# Half-swing delay of a square-law inverter with a high threshold

A low-temperature polysilicon inverter in a display row driver runs at $V_{DD}$ = 10 V. Its input steps from 0 to $V_{DD}$ at $t=0$, and its output $V$ falls from $V_{DD}$. The fall delay is the time at which $V=V_{DD}/2$.

The model has a constant load $C$, a p-channel device that is off after the step, and an n-channel device with threshold $0<V_T<V_{DD}$ and grounded source. With $V_o=V_{DD}-V_T$, the discharge current is

$$I=\begin{cases}\dfrac{k}{2}V_o^2, & V\ge V_o\quad\text{(saturation)}\\ k\left(V_oV-\dfrac{V^2}{2}\right), & V<V_o\quad\text{(triode)}\end{cases}$$

Assumed parameters are $V_T$ = 7 V, $k$ = 4 × 10⁻⁵ A/V² and $C$ = 1 pF. The delays below are therefore the model's.

## Wrong attempt

**This attempt is wrong, and so is its answer.**

1. The output falls from $V_{DD}$ to $V_o$ in saturation, which takes $t_1=2CV_T/(kV_o^2)$ = 38.9 ns.
2. It then falls from $V_o$ to $V_{DD}/2$ in triode, which takes
$$t_2=\frac{C}{kV_o}\ln\left(\frac{4V_o}{V_{DD}}-1\right).$$
3. This gives $t_2$ = −13.4 ns, and the delay is $t_1+t_2$ = 25.5 ns. **(Wrong)**

## The symptom

The duration $t_2$ is negative, so the "total" is shorter than its first phase.

## The faulty line

Line 2 is at fault. Here $V_o$ = 3 V lies below $V_{DD}/2$ = 5 V. The falling output passes the half-swing point before it reaches $V_o$, so no triode phase belongs to the delay.

## Mended derivation

From $C\,dV/dt=-I$, the delay is

$$t=C\int_{V_{DD}/2}^{V_{DD}}\frac{dV}{I(V)}.$$

**Case $V_T<V_{DD}/2$.** Now $V_o>V_{DD}/2$, and the integral splits at $V_o$. The saturation part is $CV_T/(kV_o^2/2)$. The triode part follows from

$$\int_{V_{DD}/2}^{V_o}\frac{dV}{V_oV-V^2/2}=\frac{1}{V_o}\left[\ln\frac{V}{2V_o-V}\right]_{V_{DD}/2}^{V_o}=\frac{1}{V_o}\ln\left(\frac{4V_o}{V_{DD}}-1\right).$$

Hence

$$t=\frac{C}{k(V_{DD}-V_T)}\left[\frac{2V_T}{V_{DD}-V_T}+\ln\left(\frac{4(V_{DD}-V_T)}{V_{DD}}-1\right)\right].$$

**Case $V_T\ge V_{DD}/2$.** The current stays at $kV_o^2/2$ over the whole half swing, so

$$t=\frac{C\,V_{DD}/2}{kV_o^2/2}=\frac{C\,V_{DD}}{k(V_{DD}-V_T)^2}.$$

At $V_T=V_{DD}/2$ both expressions give $4C/(kV_{DD})$, so the delay is continuous there.

The row driver belongs to the second case: $t$ = 27.8 ns.

## Size of the error

The wrong answer is too short by 2.30 ns, or 8.28 % of the correct delay.

The sign follows from writing the triode expression as

$$k\left(V_oV-\frac{V^2}{2}\right)=\frac{k}{2}\left[V_o^2-(V-V_o)^2\right].$$

Between $V_o$ and $V_{DD}/2$ this lies below the true current $kV_o^2/2$. Line 2 subtracts the time for this interval computed with the smaller current, and so subtracts too much. This holds for $V_{DD}/2<V_T<3V_{DD}/4$. For $V_T\ge 3V_{DD}/4$ the logarithm's argument is zero or negative, and the misapplied formula gives no finite real delay.

Line 2 of the wrong attempt, applied at every threshold, gives one of the two delays plotted against $V_T$; the other is the correct delay, and both have $V_{DD}$ = 10 V, $k$ = 4 × 10⁻⁵ A/V² and $C$ = 1 pF. The curves coincide up to $V_T=V_{DD}/2$. Above it the error is at first too small to see, but it grows rapidly towards $3V_{DD}/4$, where the wrong delay even turns downwards while the correct one keeps rising.

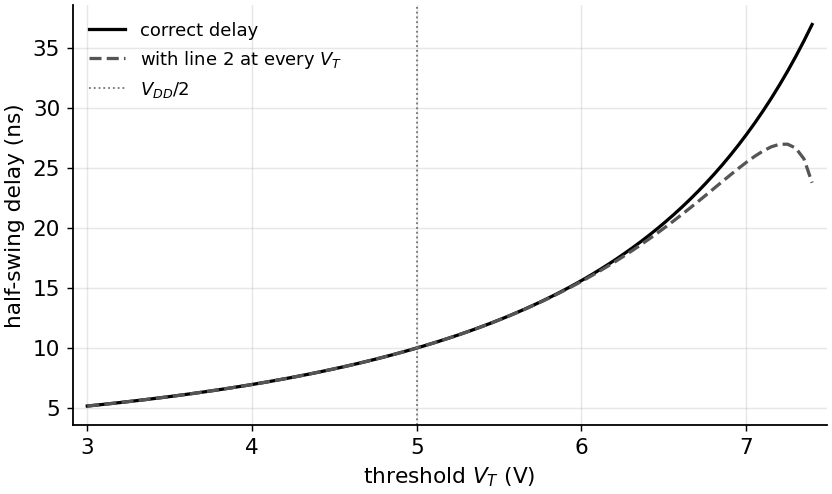

